Appendix. Silicon doping of AlGaAs from silane and disilane: transport and pyrolysis in series

A.1 Model, notation and result

A layer of AlₓGa₁₋ₓAs grows at temperature T from a carrier gas containing a gallium precursor, an aluminium precursor, an arsenic source and one silicon source, either silane (SiH₄) or disilane (Si₂H₆). The number of Si atoms per dopant molecule is ν, so that ν = 1 for silane and ν = 2 for disilane.

The surface lies at z = 0 and is treated as stationary for gas transport. A stagnant, isothermal gas film occupies 0 < z < δ. Beyond it, a well-mixed reservoir holds each species i at the partial pressure p_i. The gas is ideal, so the reservoir number density is c_i = p_i/(k_B T), where k_B is the Boltzmann constant. Pressures and gas densities count molecules. The precursors are dilute, cross the film without reacting and have diffusion coefficients D_i. Their mass-transfer coefficients are defined as

h_i = D_i/δ.  (A1)

At the surface the dopant decomposes irreversibly and in first order. The number of molecules decomposing per unit area and time is k_s c_s, where c_s is the dopant density in the gas next to the surface. Both k_s and h_i are velocities. All ν atoms of a decomposed molecule enter the crystal on group III sites.

The Ga and Al precursors carry one metal atom each and are transport limited, meaning that their surface rate constants are taken to infinity. No deposited atom evaporates, and arsenic is in excess, so the filling of group III sites sets the growth rate. The two metal precursors are combined through

p_III = p_Ga + p_Al,  h_III = (h_Ga p_Ga + h_Al p_Al)/p_III.  (A2)

Let N_III be the density of group III sites and N the density of Si atoms in the crystal, whatever their charge state. For steady growth with N ≪ N_III, the result to be derived is

N = N_III ν p_Si / [(1/h_Si + 1/k_s) h_III p_III].  (A3)

The ratio Da = k_s/h_Si is the Damköhler number of the dopant.

A.2 First derivation: a boundary-value problem for the density

Let c(z) be the dopant density in the film, and count the molecular flux J as positive towards the surface. Fick's law then reads J = D_Si dc/dz. In the steady state no molecules accumulate or react in the film, so J is independent of z and

d²c/dz² = 0.  (A4)

The reservoir fixes the density at the outer edge. At the surface, the flux delivered equals the flux consumed:

c(δ) = c_Si,  D_Si dc/dz = k_s c at z = 0.  (A5)

The general solution of (A4) is c = c_s + bz. The surface condition gives b = k_s c_s/D_Si, and the outer condition becomes c_s(1 + k_s δ/D_Si) = c_Si. Hence

c(z) = c_Si (D_Si + k_s z)/(D_Si + k_s δ),  c_s = c_Si/(1 + Da).  (A6)

The density drop across the film is c_Si − c_s = J/h_Si, and the surface law gives c_s = J/k_s. Adding these two relations eliminates c_s:

J = c_Si/(1/h_Si + 1/k_s).  (A7)

The resistances 1/h_Si and 1/k_s add because transport and decomposition carry the same flux, while their density drops sum to c_Si.

Each metal precursor obeys the same equations with an infinite rate constant. Its surface density vanishes and its flux is h_i c_i. The total metal flux is therefore

J_III = (h_Ga p_Ga + h_Al p_Al)/(k_B T) = h_III p_III/(k_B T),  (A8)

and the aluminium fraction of the metal atoms is x = h_Al p_Al/(h_III p_III).

It remains to balance the atoms in the solid. A surface advancing at velocity v creates N_III v group III sites per unit area and time, and buries Nv silicon atoms. Thus N_III v = J_III + νJ and Nv = νJ. Division removes v:

N = N_III y/(1 + y),  y = νJ/J_III.  (A9)

The product N_III y exceeds N by the factor 1 + y, so N = N_III y in the dilute limit y ≪ 1. When (A7) and (A8) are inserted, the factor k_B T cancels between the two fluxes and (A3) follows.

A.3 Second derivation: summing the histories of one molecule

Divide the gas into layers of thickness a, numbered j = 0, 1, …, M, with Ma = δ and M ≥ 2. Layer 0 touches the surface and layer M belongs to the reservoir. A molecule hops to each neighbouring layer at the rate Γ, independently of its past and of other molecules. In layer 0 it either hops to layer 1, at the rate Γ, or decomposes, at the rate w.

Two identifications connect these rates with the coefficients of Section A.1. Away from the boundaries a molecule makes on average 2Γt uncorrelated steps of length a in time t. Its mean square displacement is 2Γa²t, which equals 2D_Si t by the Einstein relation. Layer 0 contains c_s a molecules per unit area, of which w c_s a decompose per unit time. Consequently

D_Si = Γa²,  h_Si = Γa/M,  k_s = wa.  (A10)

A history begins when a molecule hops from layer M to layer M − 1. It ends when the molecule decomposes or regains layer M, and any later entry counts as a new history. Layer M contains c_Si a molecules per unit area, so histories begin at the rate Γa c_Si per unit area.

First arrival. Let u_j be the probability that a molecule in layer j reaches layer 0 before layer M. Its next hop goes either way with equal probability, so

u_j = (u_(j−1) + u_(j+1))/2,  u_0 = 1,  u_M = 0.  (A11)

Successive differences of u_j are therefore equal, and u_j = 1 − j/M. A new history reaches the surface with probability u_(M−1) = 1/M. The rate of first arrivals per unit area is

Φ = Γa c_Si/M = h_Si c_Si.  (A12)

Repeated visits. During a visit to layer 0, decomposition competes with hopping and occurs first with probability s = w/(w + Γ). A molecule that survives moves to layer 1, from which it returns with probability r = u_1 = 1 − 1/M. Since it has no memory, the probability that it survives n visits, returns each time and decomposes on the next visit is s[(1 − s)r]ⁿ. These histories are mutually exclusive. The probability of eventual decomposition after a first arrival is their sum over n = 0, 1, 2, …:

P = s Σₙ [(1 − s)r]ⁿ = s/[1 − (1 − s)r].  (A13)

The denominator equals s + (1 − s)/M = (w + Γ/M)/(w + Γ). With (A10),

P = w/(w + Γ/M) = k_s/(k_s + h_Si) = Da/(1 + Da).  (A14)

The layer thickness has dropped out, so this result holds for every M ≥ 2 without a continuum limit.

The same count gives Da a meaning. A molecule with w = 0 escapes after each visit with probability 1/M. Once it has arrived, it makes on average M visits of mean duration 1/Γ and spends the mean time t₀ = M/Γ in layer 0. By (A10), Da = wt₀ is the decomposition rate multiplied by the time available for decomposition.

Counting atoms. For the metal precursors w is infinite, so s = P = 1 and every first arrival deposits one atom. Each has its own hopping rate D_i/a², and (A12) gives its arrival rate h_i c_i. Each dopant arrival deposits νP silicon atoms on average. The histories are independent, so by the law of large numbers the ratio of Si atoms to metal atoms in a thick layer is

y = νP h_Si c_Si/(h_Ga c_Ga + h_Al c_Al) = νP h_Si p_Si/(h_III p_III).  (A15)

Silicon occupies the fraction y/(1 + y) of the group III sites. For y ≪ 1 this gives

N = N_∞ P,  N_∞ = N_III ν h_Si p_Si/(h_III p_III).  (A16)

Since h_Si P = 1/(1/h_Si + 1/k_s), equation (A16) is (A3).

A.4 Slow and fast sources

For a slow source, Da ≪ 1, equation (A3) reduces to

N ≈ N_III ν k_s p_Si/(h_III p_III),  (A17)

which exceeds the full expression by the factor 1 + Da. For a fast source, Da ≫ 1, it reduces to N_∞, which exceeds the full expression by the factor 1 + 1/Da and does not contain k_s.

To obtain the temperature dependence, hold δ, N_III and the partial pressures fixed. Let all diffusion coefficients share one power law, and let k_s follow an Arrhenius law with activation energy E about a reference temperature T₀:

D_i(T) = D_i(T₀)(T/T₀)^m,
k_s(T) = k_s(T₀) exp[−(E/k_B)(1/T − 1/T₀)].  (A18)

The ratio h_Si/h_III is then constant, and so is N_∞. All the temperature dependence of N lies in P. Define the apparent activation energy as E_app = k_B T² ∂ln N/∂T. From (A14), d ln P/d ln Da = 1/(1 + Da), and from (A18), k_B T² ∂ln Da/∂T = E − m k_B T. The chain rule gives

E_app = (E − m k_B T)/(1 + Da).  (A19)

A slow source is thus activated, with E_app approaching E − m k_B T. For a fast source E_app tends to zero as 1/Da. The factor 1/(1 + Da) is the surface density ratio c_s/c_Si of the first derivation and the escape probability 1 − P of the second.

Doubling δ halves every h_i, leaves N_∞ unchanged and doubles Da. It multiplies N by 2(1 + Da)/(1 + 2Da), which tends to 2 for a slow source and to 1 for a fast one.

A.5 A model of AlGaAs doping at 750 °C

Take T₀ = 1023 K, p_Ga = 0.7 Pa, p_Al = 0.3 Pa and, for either dopant, p_Si = 5 × 10⁻⁵ Pa. The following parameters are assumed, and the results belong to this model system:

• Film thickness δ = 1 cm, site density N_III = 2 × 10²² cm⁻³ and exponent m = 1.75.
• Metal precursors at T₀: D_Ga = 40 cm²/s and D_Al = 50 cm²/s.
• Silane, the slow source, at T₀: D_Si = 60 cm²/s and k_s = 3 cm/s.
• Disilane, the fast source, at T₀: D_Si = 50 cm²/s and k_s = 2000 cm/s.
• One activation energy, E = 1.5 eV, for both dopants, so that any difference in E_app arises from Da.

These values give h_III = 43 cm/s, x = 0.35 and, in the dilute limit, v = 1.52 nm/s. At T₀ an arriving silane molecule decomposes with probability P = 0.0476, and an arriving disilane molecule with P = 0.976. Equations (A3) and (A18) give the following values.

T (°C) | Da, silane | N, silane (cm⁻³) | Da, disilane | N, disilane (cm⁻³)
650 | 0.00948 | 1.31 × 10¹⁶ | 7.58 | 2.05 × 10¹⁸
700 | 0.0228 | 3.11 × 10¹⁶ | 18.2 | 2.20 × 10¹⁸
750 | 0.0500 | 6.64 × 10¹⁶ | 40 | 2.27 × 10¹⁸
800 | 0.102 | 1.29 × 10¹⁷ | 81.3 | 2.30 × 10¹⁸
850 | 0.193 | 2.26 × 10¹⁷ | 155 | 2.31 × 10¹⁸

Across this interval N rises by a factor of 17.2 with silane and 1.12 with disilane. At T₀, equation (A19) gives E_app = 1.28 eV for silane and 0.0328 eV for disilane, the latter being below k_B T₀. The largest value of y in the table is 1.2 × 10⁻⁴, which satisfies the dilute premise.

Both sources pass from activated doping towards a plateau, but at T₀ silane is still close to its slow limit (A17), while disilane has almost reached N_∞. The figure shows N against T from (A3) and (A18), with δ, N_III and the partial pressures fixed at the values above and the model continued beyond the tabulated interval. For each source the two limits cross at Da = 1, where N = N_∞/2; this point lies below the tabulated temperatures for disilane and above them for silane.

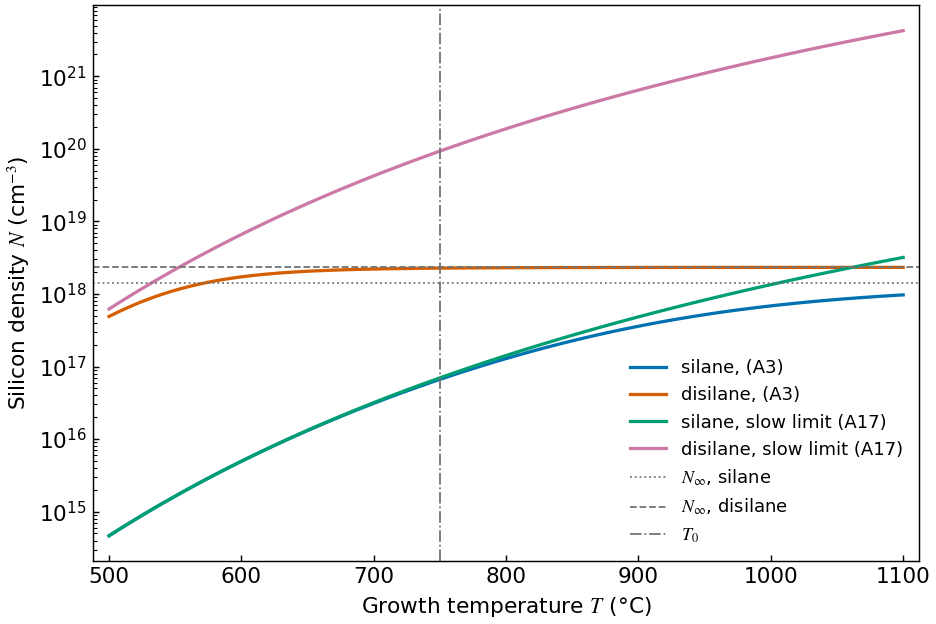

At equal partial pressures and T = T₀, disilane gives 34.1 times the doping of silane. By (A16), this is the product of 2 from the atom count, 0.833 from the mass-transfer coefficients and 20.5 from the decomposition probabilities.

A.6 What each route assumes

Both routes use steady growth, an ideal and dilute gas, an isothermal film without flow or gas-phase reaction, and a reservoir of fixed composition. Both take the metal supply as transport limited and the decomposition as irreversible, with every released atom retained. For disilane, this retention turns the two Si atoms of the molecule into the factor ν = 2. The condition y ≪ 1 enters in the last step of each route.

The first route treats the gas as a continuum obeying Fick's law up to the surface. It postulates the first-order law as the boundary condition (A5), with k_s independent of c_s, and needs no description of individual trajectories. A uniform diffusion coefficient can be dropped from its premises. Integrating J = D_Si(z) dc/dz across the film gives c_Si − c_s = J ∫dz/D_Si(z), so (A7) holds with 1/h_Si = ∫dz/D_Si(z), taken from 0 to δ.

The second route assumes independent molecules, hopping without memory, equal hopping rates in the two directions between neighbouring layers, and a constant rate w. First-order kinetics follows from these premises, because P does not depend on how many other molecules are present. The route uses neither a flux law nor a density profile, and it meets the continuum coefficients through (A10).

Uniform hopping can likewise be dropped. Let Γ_j be the rate in either direction between layers j and j + 1. The balance replacing (A11) makes Γ_j(u_j − u_(j+1)) a constant G. The differences sum to 1, so 1/G = Σ 1/Γ_j over j = 0, …, M − 1. Then Φ = aG c_Si and P = w/(w + G), and (A16) holds with h_Si = aG.

The temperature law (A19) requires the further premises (A18) and fixed δ, N_III and partial pressures. If h_Si and h_III have separate exponents m_Si and m_III, differentiation of (A16) gives

E_app = (m_Si − m_III)k_B T + (E − m_Si k_B T)/(1 + Da).  (A20)

The nearly constant doping from disilane therefore rests on two premises: its Damköhler number is large, and its transport varies with temperature as that of the metal precursors does. The activated doping from silane rests on a small Damköhler number and on E exceeding m k_B T.